# Correlated stages in the moment-matched delay of a subthreshold chain

## Statement

A path consists of $N\ge 2$ gates with delays $t_i=t_0e^{X_i}$. Each $X_i$ is Gaussian with mean zero and standard deviation $u$, the log-spread of a stage. Moment matching replaces the path delay $D=\sum_i t_i$ by the lognormal variable with the same mean and variance. For **independent** stages its log-spread $u_N$ is given by

$$u_N^2=\ln\left(1+\frac{e^{u^2}-1}{N}\right).\tag{1}$$

Now drop independence while keeping $u$ fixed. Let the $X_i$ be jointly Gaussian, with correlation coefficients $0\le\rho_{ij}\le\rho_{\max}$ for $i\ne j$, and let an overbar denote the average over the $N(N-1)$ ordered pairs of different gates. The mean path delay is unchanged, and the matched log-spread becomes $\tilde u_N$, with

$$\tilde u_N^2=u_N^2+w\,\bar\rho\,u^2+R,\qquad w=\frac{N-1}{N-1+e^{u^2}},\qquad 0\le R\le\frac{\rho_{\max}^2u^4}{8}.\tag{2}$$

The first correction is $\Delta_1=w\bar\rho u^2$. It depends on the correlations through their average, whatever their arrangement along the path.

For the model pipeline stage of 5 gates at 0.3 V specified below, an assumed correlation of 0.2 between all pairs raises the log-spread from 0.425 to 0.522 with the first correction, and to 0.524 with the remainder $R$ included.

## Premises

Gate $i$ moves a fixed load $C$ through half the supply voltage $V_{DD}$ with the constant subthreshold current

$$I_i=I_0\exp\left(\frac{V_{DD}-V_T-\delta V_i}{n\phi_T}\right).$$

Here $I_0$ is a fixed prefactor, $V_T$ the mean threshold magnitude, $\delta V_i$ its shift in gate $i$, $n$ the slope factor and $\phi_T=k_BT/q$ the thermal voltage at temperature $T$, with $q$ the elementary charge. This law is taken to hold for every value of the shift. The shifts are jointly Gaussian with mean zero and common standard deviation $\sigma$, and the gate delays add.

The delay $t_i=CV_{DD}/(2I_i)$ then has the form $t_0e^{X_i}$, where $t_0$ is the delay at zero shift and

$$X_i=\frac{\delta V_i}{n\phi_T},\qquad u=\frac{\sigma}{n\phi_T}.$$

The $X_i$ therefore have the same correlation coefficients as the threshold shifts. The supply voltage and the mean threshold enter $t_0$ and do not enter $u$.

## Where independence enters

A Gaussian variable $X$ of mean zero and variance $v$ has the expectation $\mathrm E[e^X]=e^{v/2}$. Applied to each stage, this gives

$$\mathrm E[D]=Nt_0e^{u^2/2},$$

which uses no information about the correlations.

The second moment contains products of two delays. The sum $X_i+X_j$ has variance $2u^2(1+\rho_{ij})$, with $\rho_{ii}=1$, so

$$\mathrm E[t_it_j]=t_0^2\,e^{u^2}\,e^{\rho_{ij}u^2}.$$

For a lognormal variable of log-spread $\tilde u_N$, the second moment divided by the squared mean is $e^{\tilde u_N^2}$. Equating this to $\mathrm E[D^2]/\mathrm E[D]^2$ and separating the $N$ diagonal terms gives

$$e^{\tilde u_N^2}=\frac1{N^2}\sum_{i,j}e^{\rho_{ij}u^2}=\frac{e^{u^2}+(N-1)\,\overline{e^{\rho u^2}}}{N}.\tag{3}$$

Independence enters at this step. It sets $\mathrm E[t_it_j]=\mathrm E[t_i]\,\mathrm E[t_j]$ for $i\ne j$, so the pair average in (3) equals 1 and (1) follows. The weight $w$ is the fraction of $\mathrm E[D^2]$ that these off-diagonal terms carry in the independent chain.

## The first correction and its remainder

Dividing (3) by its value for independent stages gives the full change,

$$\Delta\equiv\tilde u_N^2-u_N^2=\ln\left(1-w+w\,\overline{e^{\rho u^2}}\right).\tag{4}$$

Introduce an auxiliary variable $Y$ that takes the value 0 with probability $1-w$ and each value $\rho_{ij}u^2$, $i\ne j$, with probability $w/[N(N-1)]$. Write its averages with angle brackets and define

$$K(s)=\ln\langle e^{sY}\rangle .$$

Then $K(0)=0$ and $K(1)=\Delta$. The parameter $s$ scales all correlations together, so the Taylor series of $K$ is the expansion in the correlations. Its first two terms at $s=1$ are

$$\Delta_1=K'(0)=w\bar\rho u^2,\qquad \Delta_2=\tfrac12K''(0)=\tfrac12u^4\left(w\,\overline{\rho^2}-w^2\bar\rho^{\,2}\right).$$

By Taylor's theorem with the Lagrange remainder, $R=\Delta-\Delta_1=\tfrac12K''(\theta)$ for some $\theta$ between 0 and 1.

The derivative $K''(\theta)$ is the variance of $Y$ after its probabilities have been multiplied by $e^{\theta Y}$ and renormalised, so it is non-negative. Since $Y$ lies between 0 and $b=\rho_{\max}u^2$, this variance is at most the mean square distance from $b/2$, which is at most $b^2/4$. Hence $0\le R\le b^2/8$, which proves (2). It also follows that (1) understates the matched log-spread whenever $\bar\rho>0$.

## Two correlation patterns

Let $G$, $G_i$ and $Z_i$ be independent standard Gaussian variables. Two patterns are built from them, in each of which a fraction $f$ of the pairs has correlation $\rho$ and the rest have none.

- **Shared shift.** With $X_i=u\left(\sqrt\rho\,G+\sqrt{1-\rho}\,Z_i\right)$, all pairs are correlated and $f=1$.
- **Neighbour correlation.** With $X_i=u\left[\sqrt\rho\,(G_{i-1}+G_i)+\sqrt{1-2\rho}\,Z_i\right]$ and $\rho\le 1/2$, the $2(N-1)$ ordered pairs of adjacent gates are correlated and $f=2/N$.

For both, (4) and its expansion reduce to

$$\Delta=\ln\left[1+wf\left(e^{\rho u^2}-1\right)\right],\qquad \Delta_1=wf\rho u^2,\qquad \Delta_2=\tfrac12wf(1-wf)\rho^2u^4.\tag{5}$$

As $N\to\infty$, $w\to1$ and $Nu_N^2\to e^{u^2}-1$. With neighbour correlation $N\Delta\to2(e^{\rho u^2}-1)$, so the log-spread still falls as $N^{-1/2}$. With a shared shift $\Delta\to\rho u^2$, so the log-spread tends to $u\sqrt\rho$ instead of zero.

## Effect on a timing limit

All quantiles and probabilities below are those of the matched lognormal. Its logarithm has mean $\ln\mathrm E[D]-\tilde u_N^2/2$, so the delay $z$ standard deviations above the centre on the logarithmic scale is

$$D_z=Nt_0\exp\left(\frac{u^2-\tilde u_N^2}{2}+z\,\tilde u_N\right).\tag{6}$$

Differentiating with respect to $\tilde u_N^2$ gives the first-order change

$$\delta\ln D_z=\frac{\Delta_1}{2}\left(\frac{z}{u_N}-1\right).\tag{7}$$

Suppose a timing limit is set at the value of $D_z$ for independent stages. Equating it to (6) with $z'$ in place of $z$ locates it in the correlated distribution and gives the probability $P$ of exceeding it:

$$z'=\frac{z\,u_N+\Delta/2}{\tilde u_N},\qquad P=\tfrac12\operatorname{erfc}\frac{z'}{\sqrt2}.\tag{8}$$

## Size in the pipeline stage

Take a model of a pipeline stage of 5 gates in 28 nm CMOS at a supply of 0.3 V, with the timing limit at $z$ = 3. The assumed parameters are $T$ = 300 K, $n$ = 1.4, $V_T$ = 0.45 V, $\sigma$ = 30 mV and $\rho$ = 0.2. The results that follow belong to this model.

The mean threshold lies 5.0 standard deviations above the supply. The stage log-spread is $u$ = 0.829, the weight is $w$ = 0.668, and the mean path delay is 7.05 $t_0$ in all three columns of the table.

| Quantity | Independent | Neighbour correlation | Shared shift |
|---|---|---|---|
| Average correlation $\bar\rho$ | 0 | 0.080 | 0.2 |
| First correction $\Delta_1$ | 0 | 0.0367 | 0.0918 |
| Second-order term $\Delta_2$ | 0 | 0.00185 | 0.00209 |
| Full change $\Delta$ | 0 | 0.0386 | 0.0939 |
| $\sqrt{u_N^2+\Delta_1}$ | 0.425 | 0.466 | 0.522 |
| Log-spread $\tilde u_N$ | 0.425 | 0.468 | 0.524 |
| $D_z/t_0$ | 23.0 | 25.7 | 29.6 |
| $P$ in percent | 0.135 | 0.286 | 0.583 |

The first correction is 51% of $u_N^2$ for the shared shift and 20% for neighbour correlation. The remainders are 0.00206 and 0.00189 respectively, both below the bound of 0.00236 from (2).

For the shared shift, (7) gives a change in $\ln D_z$ of 0.278, against 0.250 from (6). The latter is a rise of 28% in the delay to be allowed for. A limit set with (1) is exceeded 4.3 times as often as intended.

Finally, the log-spread exceeds $u_N$ by a fraction $\varepsilon$ when $\Delta$ equals $\Delta_*=[(1+\varepsilon)^2-1]u_N^2$. Solving (5) for the correlation gives

$$\rho_*=\frac1{u^2}\ln\left(1+\frac{e^{\Delta_*}-1}{wf}\right).$$

Since $\Delta$ increases with $\rho$, the matched log-spread of this stage stays within 10% of the value from (1) for $\rho$ up to 0.082 with a shared shift, and up to 0.196 with neighbour correlation.

The correlation $\rho$ runs from 0 to 1/2 in the figure, which shows the matched log-spread of both patterns at fixed $N$ = 5 and $u$ = 0.829, with the full change $\Delta$ and with the first correction $\Delta_1$ alone. All curves start from the independent value $u_N$ = 0.425, but the shared shift rises faster and is the first to cross the line 10% above that value; the two crossings of the full curves mark $\rho_*$. In both patterns the first correction stays slightly below the full result, as $R\ge0$ requires.

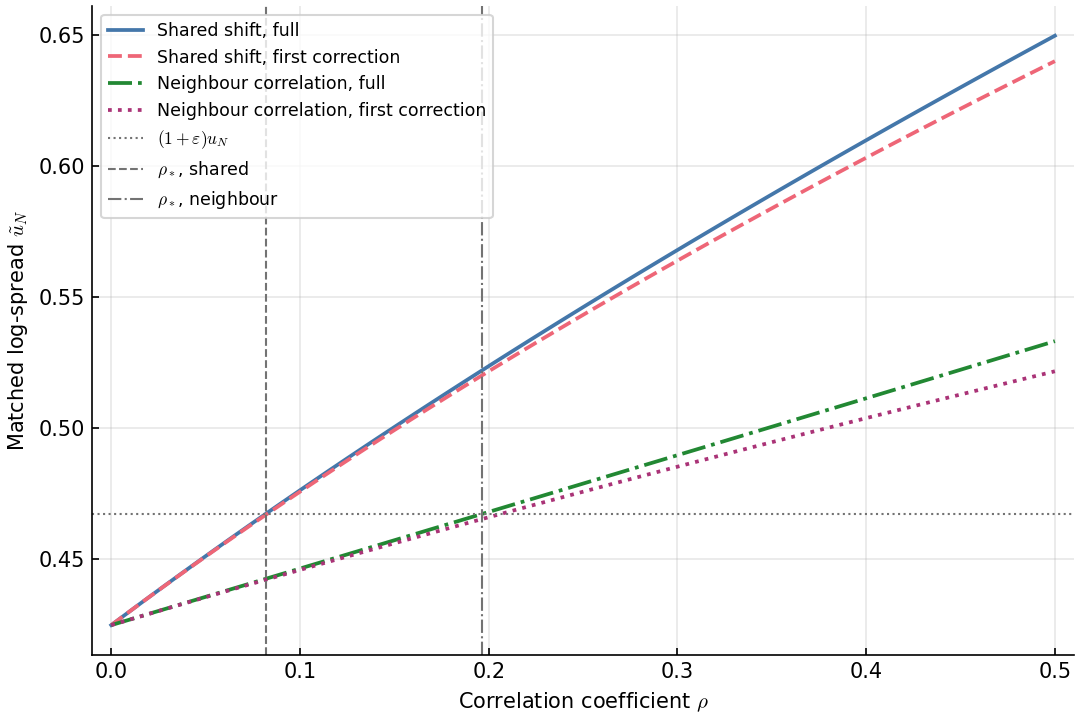

